# Axial strain of a polar nitride layer at fixed displacement

A c-plane layer has its polar axis, axis 3, along the growth normal. The positive direction of axis 3 is the crystal's $+c$ direction, and the electric field $E$, the displacement $D$ and the spontaneous polarisation $P_{sp}$ are components along it. The in-plane strain $s$ is equal in both in-plane directions, the axial strain is $s_3$, and tension counts as positive. Both strains are measured from the stress-free layer at zero field.

The problems below use these premises:

- The layer is laterally uniform and has no shear strain.
- Stress and displacement are linear in strain and field; terms of second order are dropped from both.
- The stiffnesses $C_{ij}$ hold at fixed field. The permittivity $\varepsilon$ holds at fixed strain, which is the meaning of "clamped".
- The piezoelectric coefficients $e_{31}$ and $e_{33}$ give polarisation per strain, in C/m².

## Problem 1: The two constitutive relations

**Problem.** The electric enthalpy per volume of the layer is its elastic energy, minus $E$ times the polarisation present at zero field, minus $\varepsilon E^2/2$. Write it for the strains $(s, s, s_3)$. Derive the axial stress $\sigma_3$ and the displacement $D$.

**Solution.** With two equal in-plane strains, the elastic energy has three parts. The in-plane strains contribute $C_{11}s^2 + C_{12}s^2$, the cross terms with the axis contribute $2C_{13}s s_3$, and the axial strain contributes $C_{33}s_3^2/2$. The polarisation at zero field is $P_{sp} + 2e_{31}s + e_{33}s_3$, where the factor 2 counts the two in-plane directions. Hence

$$H = (C_{11}+C_{12})s^2 + 2C_{13}s s_3 + \tfrac12 C_{33}s_3^2 - E\,(P_{sp}+2e_{31}s+e_{33}s_3) - \tfrac12\varepsilon E^2 .$$

The axial stress is $\partial H/\partial s_3$ at fixed $E$, and the displacement is $-\partial H/\partial E$ at fixed strain:

$$\sigma_3 = 2C_{13}s + C_{33}s_3 - e_{33}E,$$

$$D = P_{sp} + 2e_{31}s + e_{33}s_3 + \varepsilon E .$$

The same coefficient $e_{33}$ appears in both relations because both come from one function $H$. It enters the stress with a minus sign and the displacement with a plus sign.

## Problem 2: Axial strain at a known field

**Problem.** The layer lies in a laterally uniform stack whose top surface is free. Show that $\sigma_3 = 0$ in every layer, and find $s_3$ when the field $E$ is known.

**Solution.** Without body forces, mechanical equilibrium along the normal of a laterally uniform stack reads $d\sigma_3/dz = 0$. The axial stress is therefore the same at every depth. It vanishes at the free surface, so it vanishes in every layer, including a buried one.

Setting $\sigma_3 = 0$ in the first constitutive relation gives

$$s_3 = \frac{-2C_{13}s + e_{33}E}{C_{33}} .$$

At zero field this reduces to the elastic result

$$s_3^{(0)} = -\frac{2C_{13}}{C_{33}}\,s .$$

For positive $C_{13}$ and $C_{33}$, in-plane compression therefore stretches the layer along the axis at zero field. A field adds $e_{33}E/C_{33}$ to that strain.

## Problem 3: Axial strain at a known displacement

**Problem.** In a layer without free charge, the displacement is uniform, while the field depends on the strain. Eliminate $E$ and find $s_3$ at fixed $D$.

**Solution.** The second constitutive relation gives

$$E = \frac{D - P_{sp} - 2e_{31}s - e_{33}s_3}{\varepsilon} .$$

Insert this into $\sigma_3 = 0$ and collect the terms in $s$ and $s_3$:

$$2\left(C_{13}+\frac{e_{31}e_{33}}{\varepsilon}\right)s + \left(C_{33}+\frac{e_{33}^2}{\varepsilon}\right)s_3 - \frac{e_{33}(D-P_{sp})}{\varepsilon} = 0 .$$

The brackets are the stiffnesses at fixed displacement,

$$C_{13}^D = C_{13}+\frac{e_{31}e_{33}}{\varepsilon}, \qquad C_{33}^D = C_{33}+\frac{e_{33}^2}{\varepsilon} .$$

Solving for the axial strain yields the main result:

$$\boxed{\,s_3 = \frac{-2\left(C_{13}+e_{31}e_{33}/\varepsilon\right)s + e_{33}\,(D-P_{sp})/\varepsilon}{C_{33}+e_{33}^2/\varepsilon}\,}$$

The units agree: C²/m⁴ divided by F/m is J/m³, which is Pa. Each coupling term can thus be added to a stiffness.

The correction to $C_{33}$ is a square over a positive permittivity, so it stiffens the axis for either sign of $e_{33}$. The correction to $C_{13}$ has the sign of $e_{31}e_{33}$. When the two coefficients have opposite signs, $C_{13}^D$ is smaller than $C_{13}$.

## Problem 4: The same strain from an energy minimum

**Problem.** Construct the energy whose natural variables are strain and displacement. Confirm the result of Problem 3, and show that the stationary point is a minimum.

**Solution.** The change of variable from $E$ to $D$ is a Legendre transform, $U = H + ED$. The terms of $H+ED$ that contain the field are

$$E\,(D-P_{sp}-2e_{31}s-e_{33}s_3) - \tfrac12\varepsilon E^2 .$$

The bracket equals $\varepsilon E$, so these terms add up to $+\varepsilon E^2/2$. Expressed through $D$, the energy is

$$U = (C_{11}+C_{12})s^2 + 2C_{13}s s_3 + \tfrac12C_{33}s_3^2 + \frac{(D-P_{sp}-2e_{31}s-e_{33}s_3)^2}{2\varepsilon} .$$

Its first derivative with respect to $s_3$, at fixed $s$ and $D$, is

$$\frac{\partial U}{\partial s_3} = 2C_{13}s + C_{33}s_3 - \frac{e_{33}}{\varepsilon}(D-P_{sp}-2e_{31}s-e_{33}s_3).$$

Setting it to zero reproduces the equation of Problem 3. The second derivative is $C_{33}+e_{33}^2/\varepsilon = C_{33}^D$. It is positive for positive $C_{33}$ and $\varepsilon$, so the boxed strain minimises $U$.

The last term of $U$ explains the stiffening. At fixed $D$, a change of axial strain changes the piezoelectric polarisation, and the field must change to compensate. The energy of that field acts as an additional spring.

## Problem 5: The field that belongs to the strain

**Problem.** Find the field in the axially stress-free layer as a function of $D$. Use it to express the departure of $s_3$ from the zero-field value $s_3^{(0)}$.

**Solution.** Insert the strain of Problem 2 into the relation for $D$. The terms without field and the terms with field separate:

$$D = P^* + \varepsilon^*E,$$

$$P^* = P_{sp} + 2\left(e_{31}-\frac{e_{33}C_{13}}{C_{33}}\right)s, \qquad \varepsilon^* = \varepsilon + \frac{e_{33}^2}{C_{33}} .$$

Here $P^*$ is the polarisation of the strained layer at zero field. The permittivity $\varepsilon^*$ holds at fixed in-plane strain and zero axial stress. It exceeds the clamped value whenever $e_{33}$ is nonzero, because the axis can then respond to the field. The field is

$$E = \frac{D-P^*}{\varepsilon^*},$$

and Problem 2 turns it into a strain:

$$s_3 - s_3^{(0)} = \frac{e_{33}}{C_{33}}\,\frac{D-P^*}{\varepsilon^*} .$$

This is the boxed result in another form. It shows that the coupling correction vanishes at $D = P^*$, where the field is zero. At $D = P_{sp}$ a strained layer still has a field if $P^*$ differs from $P_{sp}$.

The two permittivities have separate places. The boxed formula contains the clamped $\varepsilon$, since its stiffness terms already account for the axial response. The formula for $E$ contains $\varepsilon^*$, since there the axial strain has been eliminated. Using $\varepsilon^*$ in the boxed formula would count the axial response twice.

## Problem 6: The displacement in a well and barrier stack

**Problem.** A periodic stack consists of wells of thickness $L_w$ and barriers of thickness $L_b$, both measured in the strained state. There is no free charge in the layers or at the interfaces, and the potential drop over each period is zero. The barriers have zero in-plane strain. Find the fields and the displacement.

**Solution.** Gauss's law without free charge makes $D$ equal in wells and barriers. At zero in-plane strain, the barrier polarisation at zero field is its spontaneous value $P_b$. Let $\varepsilon_b$ be the barrier permittivity at fixed in-plane strain and zero axial stress. Then

$$P^* + \varepsilon^*E_w = P_b + \varepsilon_bE_b, \qquad E_wL_w + E_bL_b = 0 .$$

The second equation gives $E_b = -E_wL_w/L_b$. Inserting it into the first yields

$$E_w = \frac{P_b-P^*}{\varepsilon^*+\varepsilon_bL_w/L_b}, \qquad D = P_b - \varepsilon_b\frac{L_w}{L_b}E_w .$$

As $L_b/L_w$ grows without bound, the barrier field tends to zero and $D$ tends to $P_b$. The well field then tends to $(P_b-P^*)/\varepsilon^*$. Thick barriers thus fix the displacement at their own spontaneous polarisation.

All components refer to the crystal's $+c$ direction. The equations do not contain the growth direction, so metal-polar and nitrogen-polar stacks with the same parameters have the same $s_3$ at zero potential drop.

## Problem 7: An In$_{0.2}$Ga$_{0.8}$N well between GaN barriers

**Problem.** Apply the result to a periodic stack with wells of 3 nm and barriers of 10 nm at zero potential drop per period. The wells are coherent with GaN barriers that have zero in-plane strain. Find the axial strain of the well, and determine the error made by keeping the displacement term while leaving the stiffnesses uncorrected.

**Data.** The well is a model layer with these assumed parameters:

| Assumed quantity of the well | Value |
|---|---|
| In-plane strain $s$ | −2 % |
| $C_{13}$ | 100 GPa |
| $C_{33}$ | 360 GPa |
| $e_{31}$ | −0.4 C/m² |
| $e_{33}$ | 0.8 C/m² |
| Clamped relative permittivity | 10.5 |
| $P_{sp}$ | −0.036 C/m² |

For the GaN barrier, the static relative permittivity along c is 10.4 (compiled value, Ioffe Institute) and $C_{33}$ is 398 GPa (compiled value, Oses 2018). The model assigns this permittivity to the barrier condition of Problem 6. The barrier's spontaneous polarisation of −0.034 C/m² and its $e_{33}$ of 0.7 C/m² are assumed. The results below are therefore those of the model stack.

**Solution.**

*Step 1: displacement.* Problem 5 gives the zero-field polarisation of the strained well as $P^* =$ −0.0111 C/m². Its permittivity at zero axial stress is 10.70 in units of the vacuum permittivity. From Problem 6, the well field is −0.187 V/nm and the barrier field is 0.0561 V/nm. The common displacement is $D =$ −0.0288 C/m².

*Step 2: stiffnesses at fixed displacement.* The coupling changes $C_{13}$ from 100 GPa to $C_{13}^D =$ 96.56 GPa. It changes $C_{33}$ from 360 GPa to $C_{33}^D =$ 366.9 GPa. The first falls because $e_{31}$ and $e_{33}$ have opposite signs, and the second rises.

*Step 3: axial strain.* The in-plane strain term of the boxed formula contributes 1.053 %, and the displacement term contributes 0.0168 %. Their sum is

$s_3 =$ **1.070 %**.

*Step 4: check through the field.* The zero-field strain is 1.111 %. The well field adds $e_{33}E_w/C_{33} =$ −0.0416 %, expressed as strain. The sum is again 1.070 %. The field points against the $+c$ direction, and with positive $e_{33}$ it shortens the axis relative to the zero-field state.

*Step 5: the inconsistent shortcut.* Suppose the displacement term is kept but $C_{13}$ and $C_{33}$ are left at their fixed-field values. The strain then comes out as 1.128 %. This lies above the zero-field strain, whereas the consistent result lies below it. The shortcut gives the coupling correction the wrong sign, because it omits the field produced by the piezoelectric polarisation.

At which displacements does the shortcut give the coupling correction the wrong sign? The axial strain of the well is plotted against $D$ from the boxed formula and from the shortcut, with the in-plane strain held at −2 % and the other well parameters as in the table. The shortcut crosses the zero-field strain at $D=P_{sp}$ and the consistent line crosses it at $D=P^*$, so the two corrections have opposite signs between these values, where the periodic stack lies.

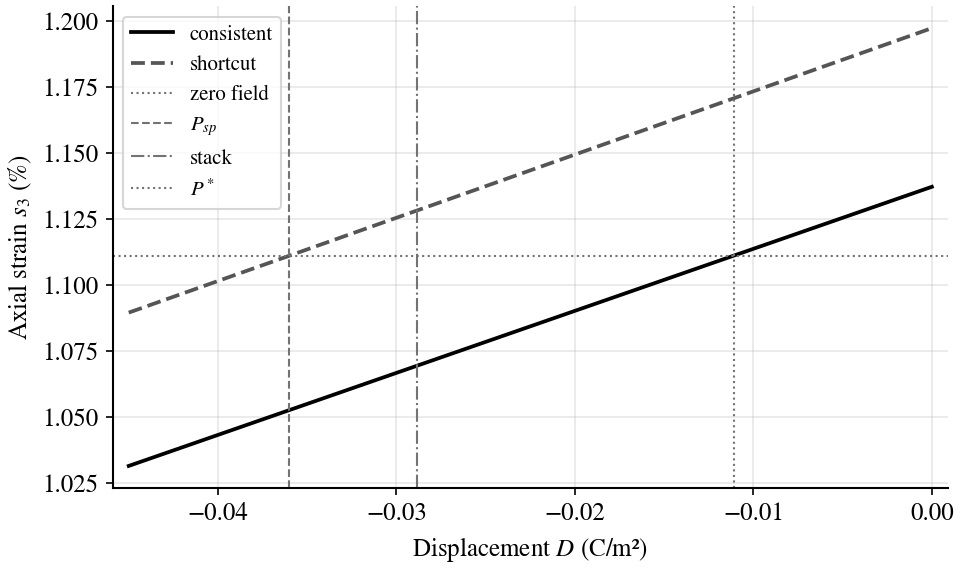

*Step 6: influence of the electrical condition.* The same well has different axial strains at different displacements:

| Condition | $D$ (C/m²) | Well field (V/nm) | $s_3$ (%) |
|---|---|---|---|
| Zero field in the well, $D=P^*$ | −0.0111 | 0 | 1.11 |
| Periodic stack, zero potential drop | −0.0288 | −0.187 | 1.07 |
| Limit of thick barriers, $D=P_b$ | −0.034 | −0.242 | 1.06 |

The in-plane strain is the same in all three rows. The decrease of $s_3$ down the table comes from the growing magnitude of the well field.

*Step 7: the barrier.* With zero in-plane strain, Problem 2 gives the barrier an axial strain of $e_{33}E_b/C_{33}$, evaluated with barrier constants. It equals 0.00987 %. The barrier is thus stretched along its axis although its in-plane strain is zero.

For this model stack, neglecting the coupling altogether overestimates the axial strain of the well by 3.9 % of its value. The consistent calculation takes $D$ from the whole stack and then uses the clamped permittivity and both corrected stiffnesses in the boxed formula.